# Error balance of spectral and Gaussian-split Ewald sums: the Madelung constant of NaCl

## Problem

Rock-salt NaCl is modelled as a lattice of point charges $\pm e$. The cubic lattice constant is $a=$ 5.64 Å (compiled value, Wikipedia, 300 K), and the nearest-neighbour distance is $d=a/2$. The Madelung constant $M$ is defined by the potential at a positive ion,

$$\phi_+=-\frac{e}{4\pi\varepsilon_0}\,\frac{M}{d}.$$

The reciprocal part of the Ewald sum is evaluated on a uniform grid with Gaussian windows. The data are:

| Quantity | Value |
|---|---|
| Ewald parameter $\xi$ | 0.7 Å⁻¹ |
| Grid points per length $a$ along each axis, $G$ | 16 |
| Tolerance $\epsilon$ for each exponential error factor | 10⁻¹³ |

The grid is placed so that every ion lies midway between grid points along each axis. A window has $P$ points per axis, with $P$ even, centred on its ion.

(a) Derive the quadrature and truncation errors of the window and balance them.

(b) Show that $P=$ 22 is the smallest whole number of points that meets the tolerance.

(c) Compute $M$ with this window to twelve decimals, and the electrostatic energy per ion pair.

## Solution

### 1. Splitting the Gaussian factor

Ewald's separation $1/r=\mathrm{erfc}(\xi r)/r+\mathrm{erf}(\xi r)/r$ gives the second part the Fourier transform $(4\pi/k^2)\,e^{-k^2/4\xi^2}$. The Gaussian factor is divided among three operations, spreading the charges to the grid, scaling in reciprocal space, and gathering the potential at the ions:

$$e^{-k^2/4\xi^2}=\hat g(k)\;e^{-(1-\eta)k^2/4\xi^2}\;\hat g(k),\qquad \hat g(k)=e^{-\sigma^2k^2/2},\qquad \eta=4\xi^2\sigma^2 .$$

The range considered is $0<\eta\le 1$, so that the scaling factor does not grow with $k$. Along one axis the window is the normalised Gaussian

$$g(x)=\frac{e^{-x^2/2\sigma^2}}{\sigma\sqrt{2\pi}},$$

whose transform is $\hat g$. In three dimensions the window is a product of three such factors.

The grid spacing is $h=a/G$. The window has half-width $Ph/2=m\sigma$, which defines the number $m$ of standard deviations at the cut. Hence

$$\sigma=\frac{Ph}{2m},\qquad \eta=\left(\frac{Pu}{m}\right)^2,\qquad u=\xi h .$$

### 2. Quadrature error

On the grid, the transform of the window becomes a sum over the points $x_j=(j+\tfrac12)h$. With $K=2\pi/h$, Poisson summation over all $j$ gives

$$c(k)=h\sum_j g(x_j)\,e^{-ikx_j}=\sum_{p}(-1)^p\,\hat g(k+pK).$$

Take $0\le k\le K/2$; negative $k$ follows by symmetry. The nearest alias is $-\hat g(K-k)$. Spreading and gathering each contribute one factor $c(k)$, so the leading change of $c^2$ is $-2\hat g(k)\hat g(K-k)$. The square of the alias is no larger than $\hat g(k)\hat g(K-k)$, because $K-k\ge k$.

This change is multiplied by the scaling factor. With $k=Ky$ and $1/4\xi^2=\sigma^2/\eta$, the product $e^{-(1-\eta)k^2/4\xi^2}\hat g(k)\hat g(K-k)$ equals $e^{-E}$, where

$$E=\frac{\sigma^2K^2}{2}\left[\left(\frac{2}{\eta}-1\right)y^2+(1-y)^2\right].$$

Setting the derivative with respect to $y$ to zero gives $y=\eta/2$, which lies inside the band $y\le\tfrac12$. There the bracket equals $1-\eta/2$. Since $\sigma^2K^2/2=\pi^2P^2/2m^2$, the largest quadrature factor is

$$\epsilon_{\rm q}=\exp\left[-\frac{\pi^2P^2}{2m^2}\left(1-\frac{\eta}{2}\right)\right].$$

The term $\eta/2$ arises because the alias acts on modes with $k>0$, which lie closer to $K$ than the mode $k=0$ does.

### 3. Truncation error

The dropped points are the midpoints of cells of width $h$ that begin at $|x|=m\sigma$. For $m>1$ the Gaussian is convex there, so the midpoint rule does not exceed the integral:

$$h\sum_{\rm dropped}g(x_j)\le 2\int_{m\sigma}^{\infty}g(x)\,dx=\mathrm{erfc}\left(\frac{m}{\sqrt2}\right)\le e^{-m^2/2}.$$

As $|e^{-ikx}|=1$, this bounds the change of $c(k)$ for every $k$. To first order, the change of $c^2$ is at most $2e^{-m^2/2}$. It carries the same factor 2 as the alias term, so the balance equates the two exponents.

### 4. Balance

Equal exponents require

$$m^2=\pi P\sqrt{1-\frac{\eta}{2}},\qquad \epsilon_{\rm bal}=\exp\left[-\frac{\pi P}{2}\sqrt{1-\frac{\eta}{2}}\right].$$

For $\eta\to0$, a fine grid at fixed $\xi$ and $P$, this becomes $m=\sqrt{\pi P}$ and $\epsilon_{\rm bal}=e^{-\pi P/2}$. At $\eta=1$ it becomes $e^{-\pi P/(2\sqrt2)}$. The grid spacing thus enters the balanced error through $\eta$.

For a prescribed tolerance, let $\Lambda=\ln(1/\epsilon)$. The truncation condition is met by $m^2=2\Lambda$. Inserting $P^2=m^2\eta/u^2$ into the quadrature exponent and equating it to $\Lambda$ gives

$$\frac{\pi^2\eta}{2u^2}\left(1-\frac{\eta}{2}\right)=\Lambda .$$

The root with $\eta\le1$ is

$$\eta=1-\sqrt{1-\theta},\qquad \theta=\frac{4u^2\Lambda}{\pi^2},\qquad P_{\min}=\frac{\sqrt{2\Lambda\,\eta}}{u}.$$

A real root requires $\theta\le1$. This is also the condition that the unsplit factor $e^{-k^2/4\xi^2}$ has fallen to $\epsilon$ at the band edge $k=\pi/h$, where its exponent is $\pi^2/4u^2=\Lambda/\theta$. At fixed $m$ and $u$ the quadrature exponent increases with $P$ as long as $\eta<1$, so $P_{\min}$ is the lower bound on the number of points.

### 5. Window for the given grid

The data give:

- spacing $h=$ 0.3525 Å and $u=\xi h=$ 0.2467;
- $\Lambda=$ 29.93 and $m=\sqrt{2\Lambda}=$ 7.737;
- $\theta=$ 0.7386, which is below 1, so the grid can meet the tolerance;
- $\eta=$ 0.4888 at exact balance, and $P_{\min}=$ 21.92.

The next whole number is $P=$ 22, which answers part (b).

The fine-grid formula $P=2\Lambda/\pi$ would give 19.06, rounded up to 20 points. With the same $m$, that window has a quadrature factor of 3.9 × 10⁻¹² on this grid, which exceeds the tolerance.

The plot below shows the quadrature factor against $P$, treated as continuous, at fixed $m=$ 7.737 and $u=$ 0.2467, together with its fine-grid limit. The limit reaches the tolerance at $P=$ 19.06, but the full factor falls more slowly and reaches it only at $P=$ 21.92.

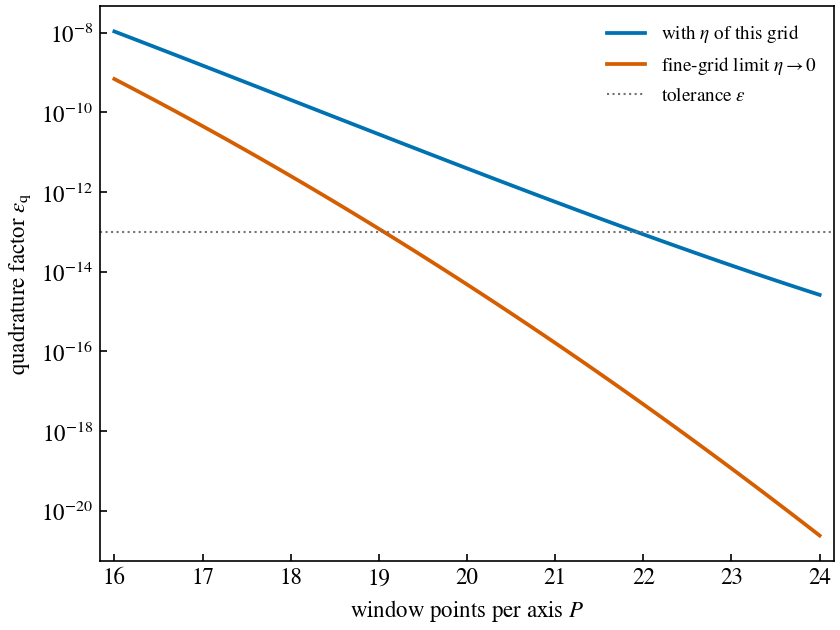

Keeping $m$ and using $P=$ 22 gives $\sigma=$ 0.5011 Å and $\eta=$ 0.4922. The two error factors are then:

| Error | Value |
|---|---|
| Quadrature factor $\epsilon_{\rm q}$ | 8.7 × 10⁻¹⁴ |
| Truncation bound $\mathrm{erfc}(m/\sqrt2)$ | 1.0 × 10⁻¹⁴ |

### 6. Lattice sum with the finite window

The cubic cell contains eight ions. Relative to a positive ion, their charges at $d(i,j,l)$ are $(-1)^{i+j+l}e$. For $\mathbf k=\pi\mathbf n/d$, the structure factor in units of $e$ is 8 if all three components of $\mathbf n$ are odd, and zero otherwise. The term $\mathbf k=0$ is therefore absent.

All ions have the same position relative to the grid, so they share the same window transform. For the $P$ retained points,

$$c_n=\frac{h}{\sigma\sqrt{2\pi}}\sum_{j=-P/2}^{P/2-1}\exp\left[-\frac{(j+\frac12)^2h^2}{2\sigma^2}\right]\cos\frac{2\pi n(j+\frac12)}{G}.$$

The window is longer than the cell. Points beyond the cell edge are added at their periodic images, which leaves this sum unchanged because $n$ is an integer.

With cell volume $8d^3$, the reciprocal potential multiplied by $4\pi\varepsilon_0d/e$ is

$$\Phi=\frac{32}{\pi}\sum_{n_1,n_2,n_3=1,3,5,7}\frac{c_{n_1}^2c_{n_2}^2c_{n_3}^2}{n_1^2+n_2^2+n_3^2}\exp\left[-\frac{(1-\eta)\pi^2(n_1^2+n_2^2+n_3^2)}{4\xi^2d^2}\right].$$

The factor 32 includes the eight sign choices of $\mathbf n$. The values 1, 3, 5 and 7 are the positive odd indices below the band edge $G/2$.

The direct sum, in the same units, runs over shells at distance $d\sqrt q$ with $N_q$ ions:

$$D=\sum_q(-1)^qN_q\frac{\mathrm{erfc}(\xi d\sqrt q)}{\sqrt q}.$$

The shells used are:

| $q$ | 1 | 2 | 3 | 4 | 5 | 6 | 8 |
|---|---|---|---|---|---|---|---|
| $N_q$ | 6 | 12 | 8 | 6 | 24 | 24 | 12 |

The next shell, $q=9$ with 30 ions, would contribute a magnitude of 5.5 × 10⁻¹⁶.

Removing the interaction of the ion with its own Gaussian cloud gives

$$M=\frac{2\xi d}{\sqrt\pi}-D-\Phi .$$

The terms are dimensionless, with $\xi d=$ 1.974:

| Term | Value |
|---|---|
| $2\xi d/\sqrt\pi$ | 2.22742047584654 |
| $D$ | -0.03080066749609 |
| $\Phi$ | 0.51065654870934 |

Therefore

$M=$ **1.747564594633**.

### 7. Independent check and energy

Benson's formula expresses the same constant without an Ewald parameter or a window:

$$M=12\pi\sum_{r,s=1,3,5,\ldots}\mathrm{sech}^2\left(\frac{\pi}{2}\sqrt{r^2+s^2}\right).$$

Its value is 1.747564594633. The windowed sum differs from it by 1 × 10⁻¹³ in magnitude, less than half a unit of the twelfth decimal.

The electrostatic energy per ion pair of the point-charge model is

$$U=-\frac{e^2}{4\pi\varepsilon_0}\,\frac{M}{d}.$$

With $d=$ 2.82 Å, this gives $U=$ −8.92 eV. The dimensionless constant $M$ is fixed to twelve decimals, while $U$ inherits the precision of the lattice constant.